\subsection*{Film thickness from a small cosine-power source on a parallel wafer}

\textbf{Problem.} A model titanium charge is evaporated by electron beam onto a wafer of diameter $200\,\mathrm{mm}$. The wafer plane is parallel to the source surface at height $h=600\,\mathrm{mm}$, and the source normal passes through the wafer centre. The charge emits mass into the half-space above it at the constant rate $\dot M=0.02\,\mathrm{g/s}$ for $\tau=50\,\mathrm{s}$. The emitted mass per solid angle is proportional to $\cos^n\theta$, where $\theta$ is measured from the source normal. The exponent $n=4$ and the uniform film density $\rho=4.5\,\mathrm{g/cm^3}$ are assumed parameters, so the numerical results belong to the model.

The source is treated as a point. Atoms fly in straight lines and stick where they land. Find
\begin{enumerate}
\item[(a)] the thickness and the mean growth rate at the wafer centre;
\item[(b)] the thickness at the wafer edge and its relative drop from the centre;
\item[(c)] the mass caught by the wafer and the mean film thickness;
\item[(d)] the smallest height at which the edge drop does not exceed $2\,\%$, and the emitted mass that then gives the centre thickness of part (a).
\end{enumerate}

\textbf{Solution.} Let $M=\dot M\tau$ be the total mass emitted into the half-space, $r$ the distance from the wafer centre, and $a$ the wafer radius. The thickness profile is
\begin{equation}
t(r)=\frac{(n+1)M}{2\pi\rho h^2}\left(1+\frac{r^2}{h^2}\right)^{-(n+3)/2},
\label{eq:profile}
\end{equation}
and the mass caught within radius $a$ is
\begin{equation}
m(a)=M\left[1-\left(1+\frac{a^2}{h^2}\right)^{-(n+1)/2}\right].
\label{eq:caught}
\end{equation}

\textbf{Proof.} Write the emitted mass per solid angle as $C\cos^n\theta$, with $n\ge 0$. Integration over the half-space fixes $C$:
\begin{equation}
M=2\pi C\int_0^{\pi/2}\cos^n\theta\,\sin\theta\,d\theta=\frac{2\pi C}{n+1},
\qquad C=\frac{(n+1)M}{2\pi}.
\label{eq:norm}
\end{equation}
A wafer element $dA$ at radius $r$ lies at distance $\ell=\sqrt{h^2+r^2}$ from the source. Because the two planes are parallel, the angle of incidence equals the emission angle $\theta$, and $\cos\theta=h/\ell$. The element therefore subtends the solid angle $d\Omega=\cos\theta\,dA/\ell^2$. The deposited mass per area is
\begin{equation}
\rho\,t=C\cos^n\theta\,\frac{\cos\theta}{\ell^2}
=\frac{C}{h^2}\cos^{n+3}\theta ,
\label{eq:flux}
\end{equation}
where $\ell=h/\cos\theta$ was used. Inserting $C$ and $\cos\theta=(1+r^2/h^2)^{-1/2}$ gives \eqref{eq:profile}.

For the caught mass, set $v=r^2/h^2$, so that $2\pi r\,dr=\pi h^2\,dv$. Then
\begin{equation}
m(a)=\int_0^a\rho\,t\,2\pi r\,dr
=\frac{(n+1)M}{2}\int_0^{a^2/h^2}(1+v)^{-(n+3)/2}\,dv ,
\end{equation}
which integrates to \eqref{eq:caught}. As $a\to\infty$, $m(a)\to M$, so the infinite plane collects all the emitted mass. $\square$

\textbf{(a) Centre.} The emitted mass is $M=(0.02\,\mathrm{g/s})(50\,\mathrm{s})=1\,\mathrm{g}$. At $r=0$,
\begin{equation}
t(0)=\frac{(4+1)(1\,\mathrm{g})}{2\pi\,(4.5\,\mathrm{g/cm^3})(60\,\mathrm{cm})^2}
=491\,\mathrm{nm}.
\end{equation}
The mean growth rate is $t(0)/\tau=9.82\,\mathrm{nm/s}$.

\textbf{(b) Edge.} With $a=100\,\mathrm{mm}$, the ratio $a^2/h^2=0.02778$ is dimensionless, and
\begin{equation}
t(a)=(491\,\mathrm{nm})\,(1+0.02778)^{-7/2}=446\,\mathrm{nm}.
\end{equation}
The relative drop is $1-t(a)/t(0)=9.14\,\%$. Since \eqref{eq:profile} decreases with $r$, this is the largest drop on the wafer.

\textbf{(c) Caught mass.} Equation \eqref{eq:caught} gives
\begin{equation}
m(a)=(1\,\mathrm{g})\left[1-(1+0.02778)^{-5/2}\right]=66.2\,\mathrm{mg},
\end{equation}
which is $6.62\,\%$ of the emitted mass. The mean thickness is
\begin{equation}
\bar t=\frac{m(a)}{\rho\pi a^2}=468\,\mathrm{nm},
\end{equation}
between the edge and centre values.

\textbf{(d) Height for the smaller drop.} Let $\delta$ be the permitted drop. By \eqref{eq:profile}, the edge drop decreases as the height grows, so the smallest permitted height $h'$ satisfies $(1+a^2/h'^2)^{-(n+3)/2}=1-\delta$. Hence
\begin{equation}
h'=\frac{a}{\sqrt{(1-\delta)^{-2/(n+3)}-1}}=1310\,\mathrm{mm}.
\end{equation}
At fixed $n$ and $\rho$, the centre thickness is proportional to $M/h^2$. Keeping it unchanged requires
\begin{equation}
M'=M\left(\frac{h'}{h}\right)^2=4.80\,\mathrm{g}.
\end{equation}
The smaller edge drop thus costs a factor $4.80$ in emitted mass.

Film thickness $t(r)$ is plotted from the wafer centre to the edge for the height $h=600\,\mathrm{mm}$ with emitted mass $M=1\,\mathrm{g}$ and for $h'=1310\,\mathrm{mm}$ with $M'=4.80\,\mathrm{g}$, both at $n=4$ and $\rho=4.5\,\mathrm{g/cm^3}$. The curves start from the same centre thickness, $491\,\mathrm{nm}$, but at the edge the first has fallen to $446\,\mathrm{nm}$ and the second only to $481\,\mathrm{nm}$.

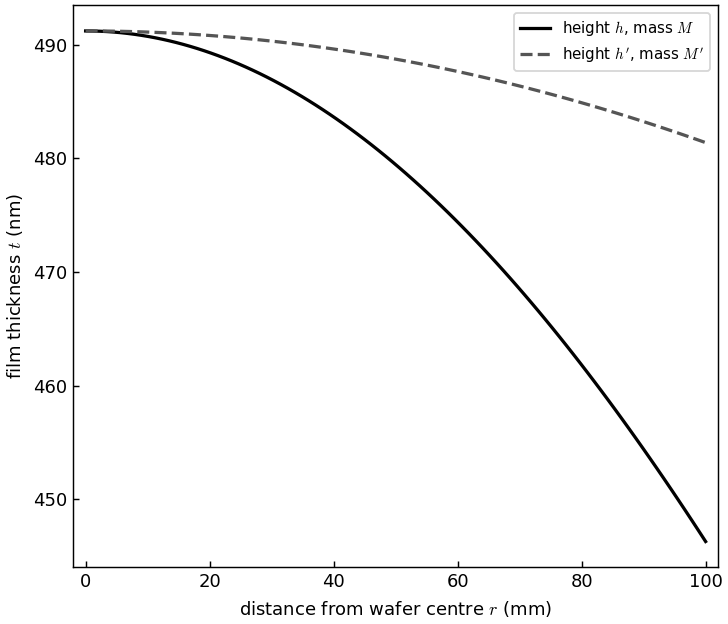

